\section{The $2n+1$ theorem for constrained stationary functionals}

\subsection{Definitions and statement}

Let $E(\lambda,x)$ be a real functional of a real parameter $\lambda$ and of an element $x$ of a real vector space $X$. Let $x$ be subject to $m$ real constraints $C(\lambda,x)=0$. With multipliers $\Lambda\in\mathbb{R}^m$ and the pair $z=(x,\Lambda)$, the Lagrangian is
\begin{equation}
L(\lambda,z)=E(\lambda,x)-\Lambda\cdot C(\lambda,x).
\label{eq:L}
\end{equation}
The symbol $D$ denotes differentiation with respect to $z$ at fixed $\lambda$. The $x$ component of $DL=0$ is the Euler--Lagrange equation and its $\Lambda$ component is the constraint. We assume that $DL=0$ has a solution $z(\lambda)$. This solution and its stationary value $W=E=L$ are expanded as
\begin{equation}
z(\lambda)\sim\sum_{k\ge0}\lambda^k z_k,\qquad
W(\lambda)\sim\sum_{k\ge0}\lambda^k W_k,
\end{equation}
with $z_k=(x_k,\Lambda_k)$. Convergence is not assumed. We write $[\lambda^k]$ for the coefficient of $\lambda^k$, and $z^{[n]}=(x^{[n]},\Lambda^{[n]})$ for the series cut off after $\lambda^n$, where $n\ge0$.

The unperturbed problem defines a symmetric bilinear form $A=D_x^2L(0,z_0)$ and a linear map $B=D_xC(0,x_0)$ from $X$ to $\mathbb{R}^m$. Since $L$ is affine in $\Lambda$, its full second derivative on $v=(\eta,\mu)$ and $v'=(\eta',\mu')$ is
\begin{equation}
D^2L(0,z_0)[v,v']=A[\eta,\eta']-\mu\cdot B\eta'-\mu'\cdot B\eta .
\label{eq:hess}
\end{equation}
The theorem has three parts.

(i) The stationary point and the multipliers through order $n$ determine the stationary value through order $2n+1$:
\begin{equation}
W_k=[\lambda^k]\,L(\lambda,z^{[n]}),\qquad k\le 2n+1.
\label{eq:odd}
\end{equation}

(ii) For a trial response $y\in X$ define
\begin{equation}
J_{2n+2}(y)=[\lambda^{2n+2}]\,L\bigl(\lambda,x^{[n]}+\lambda^{n+1}y,\Lambda^{[n]}\bigr).
\label{eq:J}
\end{equation}
With $\eta=y-x_{n+1}$,
\begin{equation}
J_{2n+2}(y)=W_{2n+2}+\tfrac12A[\eta,\eta]+\Lambda_{n+1}\cdot B\eta .
\label{eq:even}
\end{equation}

(iii) Call $y$ admissible if it satisfies the constraint at order $n+1$,
\begin{equation}
By+c=0,\qquad c=[\lambda^{n+1}]\,C(\lambda,x^{[n]}).
\label{eq:adm}
\end{equation}
If $A$ is nonnegative on the kernel of $B$, then
\begin{equation}
W_{2n+2}=\min_{By+c=0}J_{2n+2}(y),
\label{eq:min}
\end{equation}
and the minimum is attained at $y=x_{n+1}$. If $A$ is positive definite on that kernel, this minimiser is unique. Both $J_{2n+2}$ and $c$ are built from $z_0,\dots,z_n$, so the multiplier $\Lambda_{n+1}$ is not needed in Eq.~\eqref{eq:min}.

\subsection{First derivation: the remainder about a stationary branch}

Let $X$ be a Banach space, and let $E$ and $C$ be smooth, meaning infinitely Fr\'echet differentiable, near $(0,x_0)$. Suppose that a smooth branch $z(\lambda)$ with $z(0)=z_0$ satisfies $DL(\lambda,z(\lambda))=0$ in an interval around $\lambda=0$.

Fix $\lambda$ and a small displacement $\delta$, and put $\varphi(t)=L(\lambda,z(\lambda)+t\delta)$. Integration by parts gives
\begin{equation}
\varphi(1)=\varphi(0)+\varphi'(0)+\int_0^1(1-t)\,\varphi''(t)\,dt .
\end{equation}
Here $\varphi(0)=W(\lambda)$, and $\varphi'(0)=0$ by stationarity with respect to both $x$ and $\Lambda$. Hence
\begin{equation}
L(\lambda,z+\delta)-W(\lambda)=\int_0^1(1-t)\,D^2L(\lambda,z+t\delta)[\delta,\delta]\,dt ,
\label{eq:rem}
\end{equation}
where $z=z(\lambda)$. The displaced point need not satisfy the constraints. By continuity the norm of $D^2L$ is bounded by a constant $K$ in a ball around $(0,z_0)$, and within that ball
\begin{equation}
\bigl|L(\lambda,z+\delta)-W(\lambda)\bigr|\le\tfrac12K\|\delta\|^2 .
\label{eq:bound}
\end{equation}
Choose $\delta=z^{[n]}-z(\lambda)$, which is $O(\lambda^{n+1})$ by Taylor's theorem. The smooth functions $L(\lambda,z^{[n]})$ and $W(\lambda)$ then differ by $O(\lambda^{2n+2})$, so their Taylor coefficients agree through order $2n+1$. This proves (i).

For (ii), displace the branch to the argument of Eq.~\eqref{eq:J}. That argument carries $y$ in place of $x_{n+1}$ and zero in place of $\Lambda_{n+1}$, so
\begin{equation}
\delta=\lambda^{n+1}v+O(\lambda^{n+2}),\qquad v=(\eta,-\Lambda_{n+1}).
\end{equation}
Divide Eq.~\eqref{eq:rem} by $\lambda^{2n+2}$ and let $\lambda\to0$. The left side tends to $J_{2n+2}(y)-W_{2n+2}$, because its lower coefficients vanish by Eq.~\eqref{eq:bound}. On the right, $D^2L$ tends to $D^2L(0,z_0)$ uniformly in $t$, and the weight $1-t$ integrates to $1/2$. Therefore
\begin{equation}
J_{2n+2}(y)-W_{2n+2}=\tfrac12D^2L(0,z_0)[v,v].
\end{equation}
Inserting Eq.~\eqref{eq:hess} with $\mu=-\Lambda_{n+1}$ gives Eq.~\eqref{eq:even}.

For (iii), expand the constraint about the branch, on which it vanishes:
\begin{equation}
C(\lambda,x^{[n]})=-\lambda^{n+1}Bx_{n+1}+O(\lambda^{n+2}).
\end{equation}
Thus $c=-Bx_{n+1}$, and admissibility is equivalent to $B\eta=0$. The last term of Eq.~\eqref{eq:even} then drops out. The remaining excess $\tfrac12A[\eta,\eta]$ is nonnegative under the premise of (iii), and strictly positive for $\eta\ne0$ if $A$ is positive definite on $\ker B$. This proves (iii).

The sign of $A$ follows if $x_0$ is a local minimum of $E(0,\cdot)$ on the constraint set and $B$ maps onto $\mathbb{R}^m$. For each $\eta\in\ker B$, the implicit function theorem then gives a smooth curve $\xi(t)$ in that set with $\xi(0)=x_0$ and $\xi'(0)=\eta$. On this curve $E$ equals $L$, and Eq.~\eqref{eq:rem} at $\lambda=0$ gives
\begin{equation}
E(0,\xi(t))=W_0+\tfrac12t^2A[\eta,\eta]+o(t^2).
\end{equation}
A minimum at $t=0$ requires $A[\eta,\eta]\ge0$.

\subsection{Second derivation: counting orders in the perturbation hierarchy}

Now let $X$ be a vector space without a norm, and let $E$ and $C$ be formal power series in $\lambda$ and $x-x_0$. The Lagrangian is then specified by symmetric $q$-linear forms $T_{pq}$:
\begin{equation}
L(\lambda,z_0+u)=\sum_{p,q\ge0}\frac{\lambda^p}{q!}\,T_{pq}[u,\dots,u].
\end{equation}
The form $T_{02}$ is that of Eq.~\eqref{eq:hess}. Insert $u=\sum_{j\ge1}\lambda^ju_j$ with arbitrary coefficients $u_j$. The coefficients of $\lambda^k$ in $L$ and in $DL[v]$ are the finite sums
\begin{align}
\Phi_k&=\sum_{p,q}\frac1{q!}\sum_{j_1+\dots+j_q=k-p}T_{pq}[u_{j_1},\dots,u_{j_q}],
\label{eq:Phi}\\
G_k[v]&=\sum_{p,q}\frac1{q!}\sum_{j_1+\dots+j_q=k-p}T_{p,q+1}[v,u_{j_1},\dots,u_{j_q}],
\label{eq:G}
\end{align}
where each $j_i\ge1$, and the term $q=0$ is present when $p=k$. Both depend on $u_1,\dots,u_k$.

The perturbation hierarchy is the set of equations $G_k[v]=0$ for all $v$. Suppose that $u_j=z_j$ solves it for $0\le k\le2n+2$, and define $W_k=\Phi_k(z_1,\dots,z_k)$. The multiplier components of the hierarchy state that $C$ vanishes order by order, so $W_k$ is also the coefficient of $\lambda^k$ in $E$.

Call a factor $u_j$ low if $j\le n$ and high if $j\ge n+1$. Let $\Phi_k^{[n]}$ collect the terms of Eq.~\eqref{eq:Phi} without a high factor. For $u_j=z_j$ it is the right side of Eq.~\eqref{eq:odd}. The indices in each term add up to $k-p$, so for $k\le2n+1$ a term contains at most one high factor.

Consider the terms with a single high factor $u_j$. It can occupy any of $q$ slots, and by symmetry it can be moved to the first. This replaces $1/q!$ by $1/(q-1)!$. The remaining indices add up to $k-j-p\le n$, so the remaining factors are automatically low. After $q-1$ is renamed $q$, their sum is Eq.~\eqref{eq:G} at order $k-j$. We obtain the polynomial identity
\begin{equation}
\Phi_k=\Phi_k^{[n]}+\sum_{j=n+1}^{k}G_{k-j}[u_j],\qquad k\le2n+1.
\label{eq:split}
\end{equation}
Each $G_{k-j}$ here has order at most $n$ and vanishes when the low factors are $z_1,\dots,z_n$, whatever the high factors are. This proves (i).

At $k=2n+2$ there is one term with two high factors, namely $p=0$, $q=2$, $j_1=j_2=n+1$. A single high factor with $j\ge n+2$ is again multiplied by $G_{k-j}$ of order at most $n$. A single factor $u_{n+1}$ is multiplied by the part of $G_{n+1}$ that has no high factor, which we call $R$. Hence
\begin{equation}
\begin{split}
\Phi_{2n+2}={}&\Phi_{2n+2}^{[n]}+R[u_{n+1}]+\tfrac12T_{02}[u_{n+1},u_{n+1}]\\
&+\sum_{j=n+2}^{2n+2}G_{2n+2-j}[u_j].
\end{split}
\label{eq:split2}
\end{equation}
The same count in Eq.~\eqref{eq:G} gives
\begin{equation}
G_{n+1}[v]=R[v]+T_{02}[v,u_{n+1}].
\label{eq:next}
\end{equation}

Set the low factors equal to $z_1,\dots,z_n$, which removes the sum in Eq.~\eqref{eq:split2}, and write $u_{n+1}=(y,\mu)$. The derivative of $L$ with respect to $\Lambda$ is $-C$, so $R[(y,\mu)]=\rho[y]-\mu\cdot c$ with a linear form $\rho$ on $X$. Then
\begin{equation}
\Phi_{2n+2}=\Phi_{2n+2}^{[n]}+\rho[y]+\tfrac12A[y,y]-\mu\cdot(By+c).
\label{eq:quad}
\end{equation}
By Eq.~\eqref{eq:next}, the two components of the hierarchy at order $n+1$ are
\begin{equation}
\rho[\eta]+A[\eta,x_{n+1}]=\Lambda_{n+1}\cdot B\eta,\qquad Bx_{n+1}+c=0,
\label{eq:resp}
\end{equation}
the first for all $\eta\in X$. Equation~\eqref{eq:quad} equals $J_{2n+2}(y)$ at $\mu=0$. It equals $W_{2n+2}$ at $(y,\mu)=z_{n+1}$, where its last term vanishes. Subtraction with $y=x_{n+1}+\eta$ leaves
\begin{equation}
J_{2n+2}(y)-W_{2n+2}=\rho[\eta]+A[\eta,x_{n+1}]+\tfrac12A[\eta,\eta].
\end{equation}
The first of Eqs.~\eqref{eq:resp} turns this into Eq.~\eqref{eq:even}, proving (ii). The second shows that the admissible responses form the set $x_{n+1}+\ker B$. On that set the excess is $\tfrac12A[\eta,\eta]$, which proves (iii). Equation~\eqref{eq:quad} also identifies $\Lambda_{n+1}$ as the Lagrange multiplier of the quadratic problem \eqref{eq:min}.

\subsection{What each route assumes}

The first route assumes a Banach space, smooth functionals on it, and a smooth stationary branch at nonzero $\lambda$. From these premises it yields the inequality \eqref{eq:bound} at finite $\lambda$, for any sufficiently small error $\delta$. It also deduces the sign of $A$ from a constrained minimum when $B$ is onto.

The implicit function theorem supplies the branch if $D^2L(0,z_0)$ has a bounded inverse. In finite dimension this holds when $B$ is onto and $A$ is positive definite on $\ker B$. Indeed, by Eq.~\eqref{eq:hess} a null vector $(\eta,\mu)$ satisfies $B\eta=0$ and $A[\eta,\eta']=\mu\cdot B\eta'$ for all $\eta'$. Taking $\eta'=\eta$ gives $\eta=0$, and then $\mu=0$ because $B$ is onto.

The second route assumes that the forms $T_{pq}$ are defined and symmetric on a space containing the coefficients and trial responses, and that the hierarchy is solvable there. The equations through order $n$ enter the proof of (i), and that of order $n+1$ enters (ii) and (iii). The higher equations serve to identify $\Phi_k$ with the coefficients of $E$. This route uses no norm and no branch, and its conclusions concern coefficients, with no remainder estimate at finite $\lambda$. The sign of $A$ is a separate premise.

Neither route uses that sign in (i) or (ii), so these parts hold at saddle points as well. Both use the multipliers through order $n$. For $n\ge1$, omitting $\Lambda_n$ adds $\lambda^n\Lambda_n\cdot C(\lambda,x^{[n]})$ to the Lagrangian. This leaves the orders through $2n$ intact and shifts order $2n+1$ by $\Lambda_n\cdot c$.

\subsection{Eigenvalue problems}

Let $H_0$ and $V$ be real symmetric operators, and take $x=\psi$ real, with
\begin{equation}
L=\langle\psi|H_0+\lambda V|\psi\rangle-\Lambda\bigl(\langle\psi|\psi\rangle-1\bigr).
\end{equation}
Stationarity gives $(H_0+\lambda V)\psi=\Lambda\psi$, and the scalar product with $\psi$ shows that $\Lambda_k=W_k$. Put $h=H_0-W_0$, $U=V-W_1$ and $N=\langle\psi_1|\psi_1\rangle$. Then $h\psi_0=0$, $A[\eta,\eta]=2\langle\eta|h|\eta\rangle$ and $B\eta=2\langle\psi_0|\eta\rangle$. For $k\ge1$ the hierarchy reads
\begin{equation}
h\psi_k=-V\psi_{k-1}+\sum_{j=1}^kW_j\psi_{k-j},\qquad
\sum_{j=0}^k\langle\psi_j|\psi_{k-j}\rangle=0.
\label{eq:RS}
\end{equation}
Its projection on $\psi_0$ at $k=2$ gives $W_2=\langle\psi_0|V|\psi_1\rangle$. Equation~\eqref{eq:odd} with $n=0,1,2$ gives
\begin{equation}
\begin{gathered}
W_1=\langle\psi_0|V|\psi_0\rangle,\qquad W_3=\langle\psi_1|V-W_1|\psi_1\rangle,\\
W_5=\langle\psi_2|U|\psi_2\rangle-2W_2\langle\psi_1|\psi_2\rangle .
\end{gathered}
\label{eq:W135}
\end{equation}
The term $-W_1N$ in $W_3$ is the contribution of the first-order multiplier. For $n=1$, Eqs.~\eqref{eq:J} and \eqref{eq:adm} become
\begin{equation}
J_4(y)=\langle y|h|y\rangle+2\langle y|U|\psi_1\rangle,\qquad
\langle\psi_0|y\rangle=-\tfrac12N .
\label{eq:J4}
\end{equation}
If $\psi_0$ is a ground state, $h$ is nonnegative and each admissible $y$ gives an upper bound on $W_4$. Adding $t\psi_0$ to $y$ changes $J_4$ by $2tW_2$, so for $W_2\ne0$ the functional is unbounded below without the constraint.

\subsection{The fourth-order Stark shift of hydrogen}

Take the nonrelativistic, spinless hydrogen atom with a fixed point nucleus, in a uniform static field along the polar axis. In atomic units, with $\lambda$ the field in units of $E_{\mathrm h}/(ea_0)=514$~V/nm,
\begin{equation}
H_0=-\tfrac12\nabla^2-\frac1r,\quad V=r\cos\theta,\quad
\psi_0=\frac{e^{-r}}{\sqrt\pi},\quad W_0=-\tfrac12 .
\end{equation}
Translating a normalised function of compact support along the axis preserves its norm in the Sobolev space $H^1$ and changes the expectation value of $V$ without bound. The smoothness premise of the first route therefore fails on that space, and we use the second.

Let $X$ consist of the finite real combinations of $r^kP_\ell(\cos\theta)\psi_0$ with integers $k\ge\ell\ge0$, where $P_\ell$ is a Legendre polynomial. Write $\langle f\rangle=\int f\psi_0^2\,d^3r$, so that $\langle r^k\rangle=(k+2)!/2^{k+1}$. Differentiation gives $h(f\psi_0)=(-\tfrac12\nabla^2f+\partial_rf)\psi_0$, and hence
\begin{gather}
h\,r^kP_\ell\psi_0=\bigl[kr^{k-1}-\tfrac12(k-\ell)(k+\ell+1)r^{k-2}\bigr]P_\ell\psi_0,
\label{eq:ladder}\\
\langle f\psi_0|h|f\psi_0\rangle=\tfrac12\langle|\nabla f|^2\rangle ,
\label{eq:pos}
\end{gather}
the second after integration by parts. Equation~\eqref{eq:pos} is positive unless $f$ is constant, so $A$ is positive definite on $\ker B$.

Multiplication by $V$ maps $X$ into itself. By Eq.~\eqref{eq:ladder}, the powers of $r$ in the source of Eq.~\eqref{eq:RS} can be matched one at a time, from the highest downward. For $\ell\ge1$ the descent ends at $r^\ell P_\ell$, whose second term vanishes. For $\ell=0$ it leaves a constant, which the choice of $W_k$ cancels. Normalisation fixes the free multiple of $\psi_0$. The hierarchy is thus solvable in $X$ at each order.

Parity gives $W_1=0$, and the first-order function is
\begin{equation}
\psi_1=-\bigl(r+\tfrac12r^2\bigr)\cos\theta\,\psi_0,\qquad
W_2=-\frac94,\qquad N=\frac{43}{8}.
\end{equation}
Define $s=(r^2+\tfrac12r^3)\cos^2\theta$, so that $V\psi_1=-s\psi_0$ and $\langle s\rangle=-W_2$. With $\cos^2\theta=(1+2P_2)/3$, the equation $h\psi_2=(s+W_2)\psi_0$ is solved by
\begin{equation}
\begin{gathered}
\psi_2=\bigl(g-\langle g\rangle-\tfrac12N\bigr)\psi_0,\qquad
\langle g\rangle=\frac{81}{16},\\
g=\frac{3r^2}{4}+\frac{r^3}{4}+\frac{r^4}{24}
+\Bigl(\frac{5r^2}{8}+\frac{5r^3}{12}+\frac{r^4}{12}\Bigr)P_2 .
\end{gathered}
\end{equation}
Since $\psi_1$ and $V$ are odd under inversion and $\psi_2$ is even, Eq.~\eqref{eq:W135} gives $W_3=W_5=0$.

Each admissible trial function can be written as $y=(f-\langle f\rangle-N/2)\psi_0$. Equations~\eqref{eq:J4} and \eqref{eq:pos} then give
\begin{equation}
J_4=\tfrac12\langle|\nabla f|^2\rangle-2\bigl(\langle fs\rangle-\langle f\rangle\langle s\rangle\bigr)-NW_2 .
\end{equation}
Choose $f=\sum_{\ell=0,2}\sum_{k=2}^d a^{(\ell)}_kr^kP_\ell$, with highest power $d$. The two values of $\ell$ decouple, and each contributes $a^{\mathsf T}Ma-2a^{\mathsf T}b$ to $J_4$, where
\begin{align}
M^{(\ell)}_{jk}&=\frac{jk+\ell(\ell+1)}{2(2\ell+1)}\,\langle r^{j+k-2}\rangle,\\
b^{(0)}_k&=\tfrac13\langle r^{k+2}+\tfrac12r^{k+3}\rangle-\tfrac94\langle r^k\rangle,\\
b^{(2)}_k&=\tfrac2{15}\langle r^{k+2}+\tfrac12r^{k+3}\rangle .
\end{align}
Each $M$ is positive definite by Eq.~\eqref{eq:pos}, so the minimum lies at $a=M^{-1}b$. With $Q_\ell=b^{\mathsf T}M^{-1}b$ for each $\ell$, part (iii) gives
\begin{equation}
W_4\le-NW_2-Q_0-Q_2 .
\end{equation}
The bound decreases as the trial space grows:
\begin{center}
\begin{tabular}{cccc}
\hline
$d$ & $Q_0$ & $Q_2$ & upper bound on $W_4$\\
\hline
2 & $32.086$ & $22.688$ & $-42.680$\\
3 & $37.828$ & $29.437$ & $-55.172$\\
4 & $37.984$ & $29.656$ & $-55.547$\\
\hline
\end{tabular}
\end{center}
For $d=4$ the trial space contains $g$, so the bound is attained:
\begin{equation}
W_4=\frac{774-2431-1898}{64}
=-\frac{3555}{64}.
\end{equation}
The polynomial $L(\lambda,z^{[1]})$ has no $\lambda^4$ term, whereas $W_4\ne0$. The order $2n+1$ in part (i) therefore cannot be raised in general.

No parabola in the figure dips below $W_4$, as part (iii) requires. The curves show $J_4=-NW_2-(2\kappa-\kappa^2)(Q_0+Q_2)$ for the admissible trial functions with $a=\kappa M^{-1}b$, where one factor $\kappa$ scales the optimal coefficients of both values of $\ell$ at fixed $d$. The minimum at $\kappa=1$ lies above $W_4$ by 12.867 atomic units for $d=2$ and by 0.375 for $d=3$, and touches it for $d=4$.

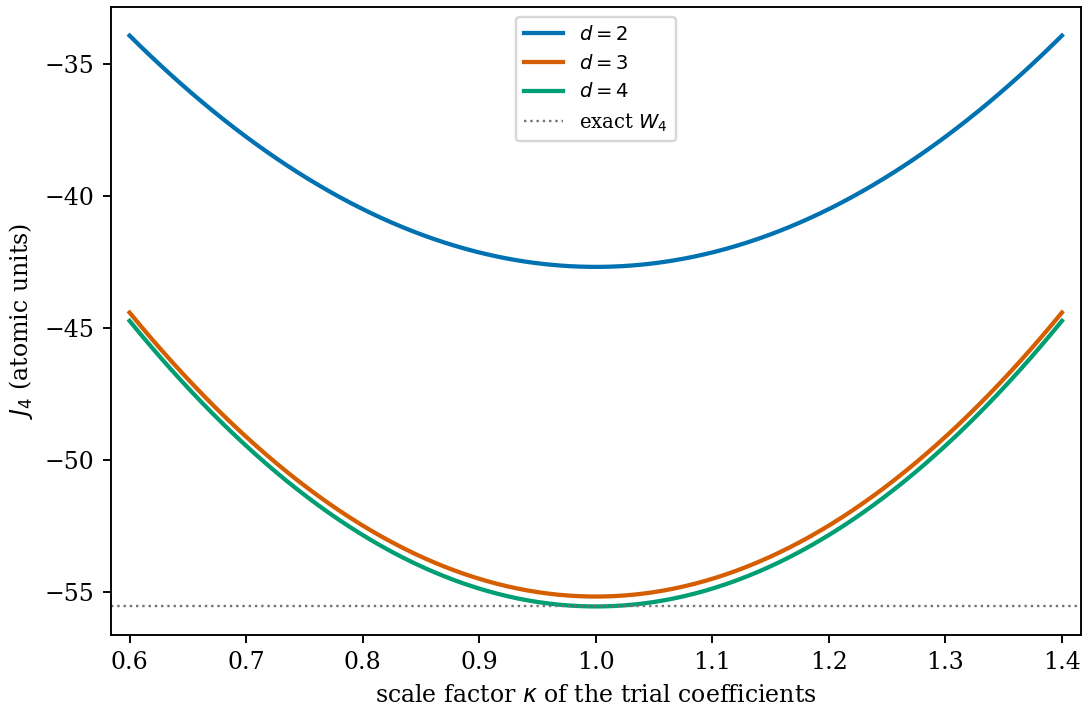

The first route applies on any finite-dimensional subspace $Y\subset X$ that contains $\psi_0$, $\psi_1$ and $\psi_2$. There $B$ is onto and $A$ is positive definite on $\ker B$, so a smooth branch exists and the hierarchy has a unique solution. The three functions solve it through second order in $Y$ because they do so in $X$. By part (i) with $n=2$, the lowest eigenvalue of the Hamiltonian projected on $Y$ is, for small $\lambda$,
\begin{equation}
W(\lambda)=-\frac12-\frac94\lambda^2-\frac{3555}{64}\lambda^4+O(\lambda^6),
\end{equation}
with coefficients through fifth order that are independent of $Y$.